\section*{High-spin and low-spin states of $4f^{n-1}5d$}

\paragraph{Premises and conventions.}
An ion with ground configuration $4f^n$ is excited to $4f^N5d$, $N=n-1$. The $N$ electrons left in $4f$ form the core, with spin $\mathbf S_c$ and orbital momentum $\mathbf L_c$. The $5d$ electron has spin $\mathbf s$ and orbital momentum $\mathbf l$. The total spin is $\mathbf S=\mathbf S_c+\mathbf s$. Angular momenta are in units of $\hbar$; energies are quoted as wavenumbers.

\begin{enumerate}
\item Each shell has one real radial function, $P_f$ or $P_d$, with $\int P^2\,dr=1$. Closed shells add a constant.
\item The core is frozen: the Hamiltonian is projected on the states built from one $LS$ term of $4f^N$. The ground configuration is likewise represented by one term.
\item The host acts through a spin-independent one-electron crystal field within each shell.
\item Spin--orbit coupling is omitted for $4f$ throughout, and for $5d$ until Problem 6.
\end{enumerate}

The $f$ orbitals carry $m=-3,\dots,3$ and the $d$ orbitals $\mu=-2,\dots,2$, with Condon--Shortley phases. With $C^k_q=\sqrt{4\pi/(2k+1)}\,Y_{kq}$, the repulsion of two electrons is
\begin{equation}\label{eq:multipole}
v=\frac{e^2}{4\pi\varepsilon_0}\sum_{k,q}\frac{r_<^k}{r_>^{k+1}}\,C^k_q(1)\,C^k_q(2)^* .
\end{equation}
The exchange Slater integrals, with upper index and no reducing denominators, are
\begin{equation}
G^k=\frac{e^2}{4\pi\varepsilon_0}\iint\frac{r_<^k}{r_>^{k+1}}\,P_f(r_1)P_d(r_1)P_f(r_2)P_d(r_2)\,dr_1\,dr_2 .
\end{equation}
Up to a positive factor, $G^k$ is the electrostatic self-energy of the density $P_fP_dY_{k0}/r^2$. Hence $G^k>0$.

\subsection*{Problem 1. The mean exchange integral}

Define the exchange matrix
\begin{equation}
X_{m\mu,m'\mu'}=\langle m(1)\,\mu(2)|\,v\,|\mu'(1)\,m'(2)\rangle .
\end{equation}
Find its partial traces over the $f$ and over the $d$ orbitals, and the mean $\kappa$ of its diagonal elements.

\paragraph{Solution.}
The angular integrals are real:
\begin{equation}
c^{kq}_{m\mu}=\langle 3m|C^k_q|2\mu\rangle=(-1)^m\sqrt{35}
\begin{pmatrix}3&k&2\\0&0&0\end{pmatrix}
\begin{pmatrix}3&k&2\\-m&q&\mu\end{pmatrix}.
\end{equation}
Insert \eqref{eq:multipole}:
\begin{equation}\label{eq:X}
X_{m\mu,m'\mu'}=\sum_{k,q}G^k\,c^{kq}_{m\mu'}\,c^{kq}_{m'\mu}.
\end{equation}
Parity and the triangle rule leave $k=1,3,5$. In terms of the Legendre polynomials $\mathcal P_k$,
\begin{equation}
\begin{pmatrix}3&k&2\\0&0&0\end{pmatrix}^2=\frac12\int_{-1}^1\mathcal P_3\mathcal P_k\mathcal P_2\,dx
=\frac{3}{35},\ \frac{4}{105},\ \frac{10}{231}\qquad(k=1,3,5).
\end{equation}
Orthogonality of the $3j$ symbols gives $\delta_{\mu\mu'}/5$ in a sum over $m,q$, and $\delta_{mm'}/7$ in a sum over $q,\mu$. Therefore
\begin{equation}\label{eq:sumrules}
\sum_m X_{m\mu,m\mu'}=7\kappa\,\delta_{\mu\mu'},\qquad
\sum_\mu X_{m\mu,m'\mu}=5\kappa\,\delta_{mm'},
\end{equation}
with
\begin{equation}\label{eq:K}
\boxed{\kappa=\frac{3}{35}G^1+\frac{4}{105}G^3+\frac{10}{231}G^5>0 .}
\end{equation}
The full trace is $35\kappa$, so $\kappa$ is the mean exchange integral of the orbital pairs $(m,\mu)$.

\subsection*{Problem 2. Exchange with a half-filled shell}

Reduce the Hamiltonian of $4f^7(^8S)5d$ to a crystal-field operator plus a spin operator.

\paragraph{Solution.}
Let $f^\dagger_{m\sigma}$ and $d^\dagger_{\mu\sigma}$ create electrons with spin projection $\sigma$. The exchange part of the $f$--$d$ repulsion is
\begin{equation}\label{eq:Hx}
H_x=-\sum X_{m\mu,m'\mu'}\,f^\dagger_{m\sigma}f_{m'\sigma'}\,d^\dagger_{\mu\sigma'}d_{\mu'\sigma},
\end{equation}
summed over all indices. The minus sign comes from moving $f_{m'\sigma'}$ past $d^\dagger_{\mu\sigma'}$.

Seven parallel spins occupy each $f$ orbital once, so $L_c=0$ and every core state is invariant under orbital rotations. By Schur's lemma, between such states
\begin{equation}
f^\dagger_{m\sigma}f_{m'\sigma'}\to\frac{\delta_{mm'}}{7}\,Q_{\sigma\sigma'},\qquad
Q_{\sigma\sigma'}=\sum_m f^\dagger_{m\sigma}f_{m\sigma'} .
\end{equation}
The first sum rule \eqref{eq:sumrules} now gives
\begin{equation}
H_x=-\kappa\sum_{\sigma\sigma'}Q_{\sigma\sigma'}\sum_\mu d^\dagger_{\mu\sigma'}d_{\mu\sigma}.
\end{equation}
Here $Q_{\uparrow\uparrow}=N/2+S_{cz}$, $Q_{\downarrow\downarrow}=N/2-S_{cz}$, $Q_{\uparrow\downarrow}=S_{c+}$ and $Q_{\downarrow\uparrow}=S_{c-}$. The same relations hold for the single $d$ electron. Thus
\begin{equation}\label{eq:iso}
H_x=-\kappa\left(\frac N2+2S_{cz}s_z+S_{c+}s_-+S_{c-}s_+\right)
=-\frac{N\kappa}{2}-2\kappa\,\mathbf S_c\cdot\mathbf s ,
\end{equation}
with $N=7$.

The core density is spherical. The direct $f$--$d$ repulsion is then the same for all five $d$ orbitals, and the crystal field on the core adds a constant. With $V$ the crystal field on the $d$ electron,
\begin{equation}\label{eq:H8}
H=\text{const}+V-2\kappa\,\mathbf S_c\cdot\mathbf s .
\end{equation}
No average over $d$ orbitals was taken: under premises 1--4, \eqref{eq:H8} is an operator identity for the $^8S$ core.

\subsection*{Problem 3. The splitting}

Diagonalise \eqref{eq:iso} for general $N$ and $S_c>0$. Specialise to the $^8S$ core, free and in a crystal.

\paragraph{Solution.}
The total spin is $S_c+\frac12$ (high spin, index $+$) or $S_c-\frac12$ (low spin, index $-$). From $2\,\mathbf S_c\cdot\mathbf s=S(S+1)-S_c(S_c+1)-\frac34$,
\begin{equation}\label{eq:dot}
2\,\mathbf S_c\cdot\mathbf s=
\begin{cases}S_c&\text{high spin},\\-(S_c+1)&\text{low spin}.\end{cases}
\end{equation}
The exchange energies are $E_+=-\kappa(N/2+S_c)$ and $E_-=-\kappa(N/2-S_c-1)$, so
\begin{equation}\label{eq:gap}
\boxed{E_--E_+=(2S_c+1)\kappa .}
\end{equation}
Since $\kappa>0$, high spin lies lower.

For $N=7$ and $S_c=\frac72$ the free ion has the terms $^9D$ and $^7D$:
\begin{equation}\label{eq:octet}
E(^9D)=-7\kappa,\qquad E(^7D)=\kappa,\qquad E(^7D)-E(^9D)=8\kappa .
\end{equation}
Check: the determinant with all eight spins up belongs to $^9D$. Its exchange energy is $-\sum_mX_{m\mu,m\mu}=-7\kappa$.

In \eqref{eq:H8}, $V$ acts on $\mu$ and the exchange acts on the spins, so the two commute. Every crystal-field level of the $d$ electron splits into a nonet and a septet $8\kappa$ apart, whatever the site symmetry.

Let the nuclear coordinates enter through $V$ and the constant, with the $G^k$ fixed. The nonet and septet potential surfaces of one $d$ level are then parallel. They share the equilibrium geometry and the vibrational spacings, so the vertical gap and the gap between the vibrationless levels both equal $8\kappa$.

\subsection*{Problem 4. Cores with orbital momentum}

Take any core term with $S_c>0$. (a) Show that \eqref{eq:gap} holds for the barycentres of the two spin manifolds. (b) For $N\ge7$ and a core of maximal spin, show that no low-spin level lies below the lowest high-spin level.

\paragraph{Solution.}
The states are products of $5(2L_c+1)$ orbital states and the spin states. $H$ is a spin scalar and at most linear in $\mathbf s$, because $s=\frac12$. The Wigner--Eckart theorem in the core spin space gives
\begin{equation}
H=H_0-2\hat K\,\mathbf S_c\cdot\mathbf s ,
\end{equation}
with orbital operators $H_0$ and $\hat K$. The direct repulsion and the crystal field are contained in $H_0$. By \eqref{eq:dot} the orbital Hamiltonians of the two manifolds obey
\begin{equation}\label{eq:Hpm}
H_--H_+=(2S_c+1)\hat K .
\end{equation}
To find $\hat K$, fix $S_{cz}=S_c$ and subtract the block of $H$ with $s_z=+\frac12$ from the block with $s_z=-\frac12$. With \eqref{eq:Hx}, inside the core term,
\begin{equation}\label{eq:Khat}
2S_c\hat K=\sum X_{m\mu,m'\mu'}
\left(f^\dagger_{m\uparrow}f_{m'\uparrow}-f^\dagger_{m\downarrow}f_{m'\downarrow}\right)|\mu\rangle\langle\mu'| .
\end{equation}

(a) Trace \eqref{eq:Khat} over $\mu$. The second sum rule \eqref{eq:sumrules} turns the right side into $5\kappa(N_\uparrow-N_\downarrow)=5\kappa\cdot2S_c$, where $N_\sigma$ counts the core electrons of spin $\sigma$. The mean eigenvalue of $\hat K$ is therefore $\kappa$. By \eqref{eq:Hpm} the barycentres differ by $(2S_c+1)\kappa$.

Individual terms have gaps of their own. For the free configuration $4f5d$, the orbital state $m=3$, $\mu=2$ belongs to $L=5$, and
\begin{equation}
E(^1H)-E(^3H)=2X_{32,32}=2\left(\frac37G^1+\frac{2}{63}G^3+\frac{5}{7623}G^5\right),
\end{equation}
whereas the barycentres differ by $2\kappa$.

(b) All seven spin-up orbitals are filled. The bracket in \eqref{eq:Khat} becomes $\delta_{mm'}-f^\dagger_{m\downarrow}f_{m'\downarrow}=f_{m'\downarrow}f^\dagger_{m\downarrow}$. Write an orbital state as $\psi=\sum_\mu|\psi_\mu\rangle|\mu\rangle$, with core states $|\psi_\mu\rangle$, and use \eqref{eq:X}:
\begin{equation}
2S_c\langle\psi|\hat K|\psi\rangle=\sum_{k,q}G^k\,
\Big\|\sum_{m,\mu}c^{kq}_{m\mu}f^\dagger_{m\downarrow}|\psi_\mu\rangle\Big\|^2\ge0 .
\end{equation}
So $\langle H_-\rangle\ge\langle H_+\rangle$ in every orbital state. By the variational principle the lowest eigenvalue of $H_-$ is not below that of $H_+$, in any crystal field.

\subsection*{Problem 5. Selection rule along the series}

Give the ground term of $4f^n$ and the core term their maximal spins, $S_g$ and $S_c$ (Hund's first rule). Which manifold is reached by electric-dipole absorption? How does the barycentre gap depend on $n$?

\paragraph{Solution.}
The dipole operator does not act on spin, so $\Delta S=0$.

For $2\le n\le7$, $S_g=n/2$ and $S_c=(n-1)/2$. The high-spin manifold has $S=S_g$ and is spin allowed. The low-spin barycentre lies $n\kappa$ higher.

For $8\le n\le14$, $S_g=(14-n)/2$ and $S_c=(15-n)/2$: removing an electron raises the core spin. The low-spin manifold has $S=S_g$ and is spin allowed. The high-spin manifold has $S=S_g+1$ and is spin forbidden. By Problem 4(b) the $f$--$d$ levels of this core begin with a spin-forbidden one. The barycentre gap is
\begin{equation}\label{eq:series}
\boxed{\bar E_--\bar E_+=(16-n)\kappa\qquad(8\le n\le14).}
\end{equation}

\begin{center}
\begin{tabular}{lcccccc}
\hline
Ion & Tb$^{3+}$ & Dy$^{3+}$ & Ho$^{3+}$ & Er$^{3+}$ & Tm$^{3+}$ & Yb$^{3+}$\\
\hline
$n$ & 8 & 9 & 10 & 11 & 12 & 13\\
$2S+1$, ground and low spin & 7 & 6 & 5 & 4 & 3 & 2\\
$2S+1$, high spin & 9 & 8 & 7 & 6 & 5 & 4\\
Barycentre gap$/\kappa$ & 8 & 7 & 6 & 5 & 4 & 3\\
\hline
\end{tabular}
\end{center}

If $\kappa$ is taken to be the same for these ions, the gap falls linearly from Tb$^{3+}$ to Yb$^{3+}$, by $\kappa$ per added electron.

No state of $4f^n$ has spin $S_g+1$. Mixing among the terms of the ground configuration therefore cannot open the high-spin transition; the excited state has to acquire a component of lower spin.

\subsection*{Problem 6. Strength of the forbidden band}

Add $\zeta\,\mathbf l\cdot\mathbf s$ for the $5d$ electron to \eqref{eq:H8}. Assume a model crystal field with $V=0$ for $\mu=0$ and $V=\Delta$ for the other four orbitals. Put $W=8\kappa$, and assume $\Delta>W$, $\zeta\ll W$ and $\zeta\ll\Delta-W$.

To order $\zeta^2$, find (a) the gap between the barycentres of the lowest nonet and the lowest septet, and (b) the ratio of their line strengths, summed over polarisations and over the states of the ground term $4f^8\,{}^7F$.

\paragraph{Solution.}
Since $\langle0|\mathbf l|0\rangle=0$, the perturbation has no matrix element among the sixteen states with $\mu=0$. It couples them to the orbitals at $\Delta$, with total orbital weight
\begin{equation}
\sum_{\mu\ne0}\sum_{i=x,y,z}|\langle\mu|l_i|0\rangle|^2=l(l+1)=6 .
\end{equation}
Let $\Pi_+$ and $\Pi_-$ project on $S=4$ and $S=3$. Rotational invariance gives
\begin{equation}
\operatorname{Tr}(\Pi_as_i\Pi_bs_j)=t_{ab}\,\delta_{ij},\qquad a,b=\pm ,
\end{equation}
with the trace over spin states. By the projection theorem, $\mathbf s$ acts as $\mathbf S/8$ within the nonet and as $-\mathbf S/8$ within the septet. The traces of $S_z^2$ are 60 and 28. Also $t_{++}+t_{+-}=\operatorname{Tr}(\Pi_+s_z^2)=9/4$. Hence
\begin{equation}
t_{++}=\frac{15}{16},\qquad t_{--}=\frac{7}{16},\qquad t_{+-}=\frac{21}{16}.
\end{equation}

(a) Average the second-order shift over each multiplet. Intermediate states of the same spin lie $\Delta$ higher. Those of the other spin lie $\Delta+W$ above the nonet and $\Delta-W$ above the septet:
\begin{align}
\delta E_+&=-\frac{6\zeta^2}{9}\left(\frac{t_{++}}{\Delta}+\frac{t_{+-}}{\Delta+W}\right)
=-\frac{\zeta^2}{8}\left(\frac5\Delta+\frac7{\Delta+W}\right),\\
\delta E_-&=-\frac{6\zeta^2}{7}\left(\frac{t_{--}}{\Delta}+\frac{t_{+-}}{\Delta-W}\right)
=-\frac{\zeta^2}{8}\left(\frac3\Delta+\frac9{\Delta-W}\right).
\end{align}
The gap becomes
\begin{equation}\label{eq:Wso}
W'=W+\frac{\zeta^2}{8}\left(\frac2\Delta+\frac7{\Delta+W}-\frac9{\Delta-W}\right).
\end{equation}

(b) The first-order wave functions give the nine high-spin states a mean septet weight
\begin{equation}\label{eq:p}
p=\frac{6\zeta^2}{9}\,\frac{t_{+-}}{(\Delta+W)^2}=\frac{7\zeta^2}{8(\Delta+W)^2}.
\end{equation}
The summed line strength of an excited state is its expectation value of $T=\sum_iD_i\Pi_gD_i$. Here $D_i$ are the Cartesian dipole components and $\Pi_g$ projects on $^7F$.

$T$ commutes with orbital and with spin rotations. By Schur's lemma it is a constant on $^9D$ and another on $^7D$, with no element between them. The first constant vanishes by $\Delta S=0$. The second is positive for a nonzero radial dipole integral: in a $^7F$ state with $S_z=3$, moving the one spin-down electron to $5d$ leaves the $^8S$ core, with amplitude proportional to $c^{1q}_{m\mu}$.

The strength of a state is thus proportional to its septet weight. Nine states of mean weight $p$ are compared with seven of weight $1-O(\zeta^2)$:
\begin{equation}\label{eq:ratio}
\frac{I_+}{I_-}=\frac{9p}{7}=\frac98\left(\frac{\zeta}{\Delta+W}\right)^2 .
\end{equation}

\subsection*{Problem 7. A model of Tb$^{3+}$ in LiYF$_4$}

Represent the Tb$^{3+}$ centre ($n=8$) by the Hamiltonian of Problem 6. The form of the crystal field and all the following values are assumed, so the results are those of the model:
\begin{itemize}
\item $G^1=7000$, $G^3=6000$ and $G^5=4500$ cm$^{-1}$;
\item $\Delta=16000$ cm$^{-1}$ and $\zeta=1000$ cm$^{-1}$;
\item vertical energy of the lowest septet barycentre above the ground level, spin--orbit shift included: $\tilde\nu_-=47000$ cm$^{-1}$.
\end{itemize}
Find the order of the bands, the position of the lowest one and its relative strength. Give the barycentre gap of Yb$^{3+}$ for the same $\kappa$, without spin--orbit coupling.

\paragraph{Solution.}
The core is $4f^7\,{}^8S$, so \eqref{eq:octet} holds for each $d$ level. Equation \eqref{eq:K} gives
\begin{equation}
\kappa=(600.0+228.6+194.8)\ \mathrm{cm}^{-1}=1023.4\ \mathrm{cm}^{-1},
\end{equation}
\begin{equation}
W=8\kappa=8187\ \mathrm{cm}^{-1}.
\end{equation}
Before spin--orbit coupling, the levels measured from the lowest nonet are:

\begin{center}
\begin{tabular}{lccc}
\hline
$d$ orbital & $2S+1$ & Energy (cm$^{-1}$) & From $^7F$\\
\hline
$\mu=0$ & 9 & 0 & spin forbidden\\
$\mu=0$ & 7 & 8187 & spin allowed\\
$\mu\ne0$ & 9 & 16000 & spin forbidden\\
$\mu\ne0$ & 7 & 24187 & spin allowed\\
\hline
\end{tabular}
\end{center}

Because $\Delta>W$, one nonet lies below the first allowed band.

The expansion parameters are $\zeta/W=0.12$ and $\zeta/(\Delta-W)=0.13$. By \eqref{eq:Wso}, spin--orbit coupling lowers the gap by 92 cm$^{-1}$, to
\begin{equation}
W'=8095\ \mathrm{cm}^{-1}.
\end{equation}
Numerical diagonalisation of the same Hamiltonian in all $5\times8\times2$ states gives 8091 cm$^{-1}$.

The second-order gap \eqref{eq:Wso} is compared with the numerical one in the figure, as a function of $\zeta$ at fixed $\Delta=16000$ cm$^{-1}$ and $W=8187$ cm$^{-1}$. Both start from the exchange value $8\kappa$ and fall below it, at first as $\zeta^2$. At the assumed $\zeta=1000$ cm$^{-1}$ they differ by only 4 cm$^{-1}$, and spin--orbit coupling removes about 1\,\% of the exchange gap.

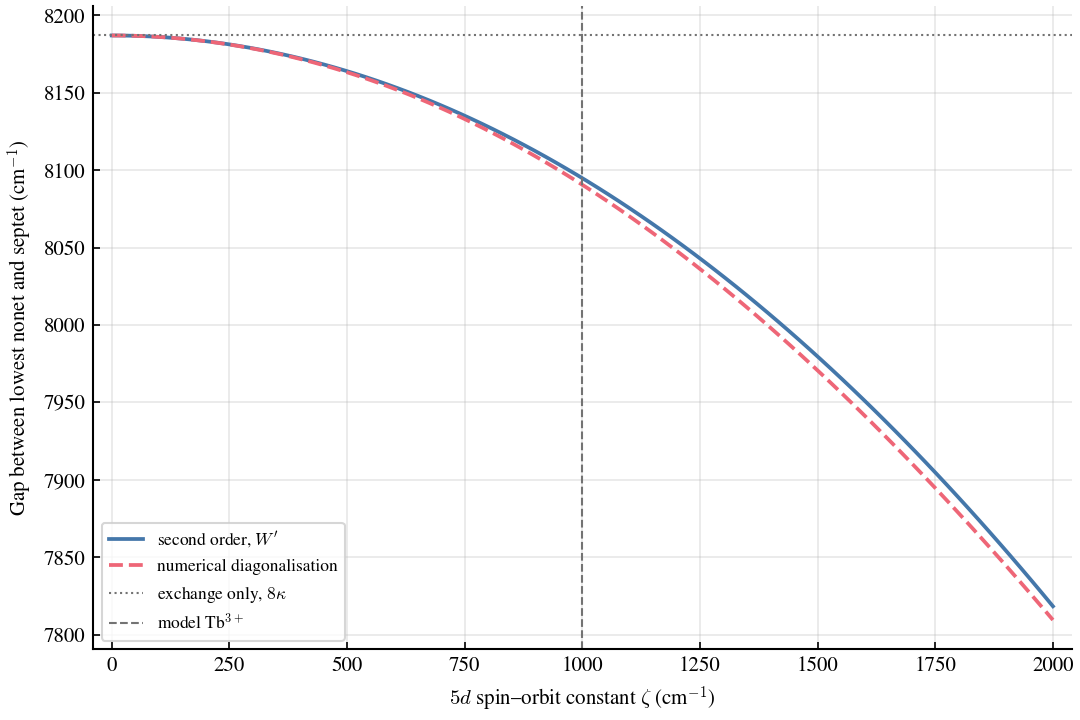

The allowed band lies at $1/\tilde\nu_-=213$ nm. The high-spin band lies at
\begin{equation}
\tilde\nu_+=\tilde\nu_--W'=38905\ \mathrm{cm}^{-1},\qquad
1/\tilde\nu_+=257\ \mathrm{nm}.
\end{equation}
From \eqref{eq:p} and \eqref{eq:ratio},
\begin{equation}
p=0.15\,\%,\qquad I_+/I_-=0.19\,\% .
\end{equation}
The $f$--$d$ absorption of the model Tb$^{3+}$ centre thus opens with a weak high-spin band, $W'$ below the allowed low-spin band of the same $d$ orbital. At the same $\kappa$, \eqref{eq:series} takes the exchange gap from $8\kappa=8187$ cm$^{-1}$ for Tb$^{3+}$ down to $3\kappa=3070$ cm$^{-1}$ between the barycentres of Yb$^{3+}$.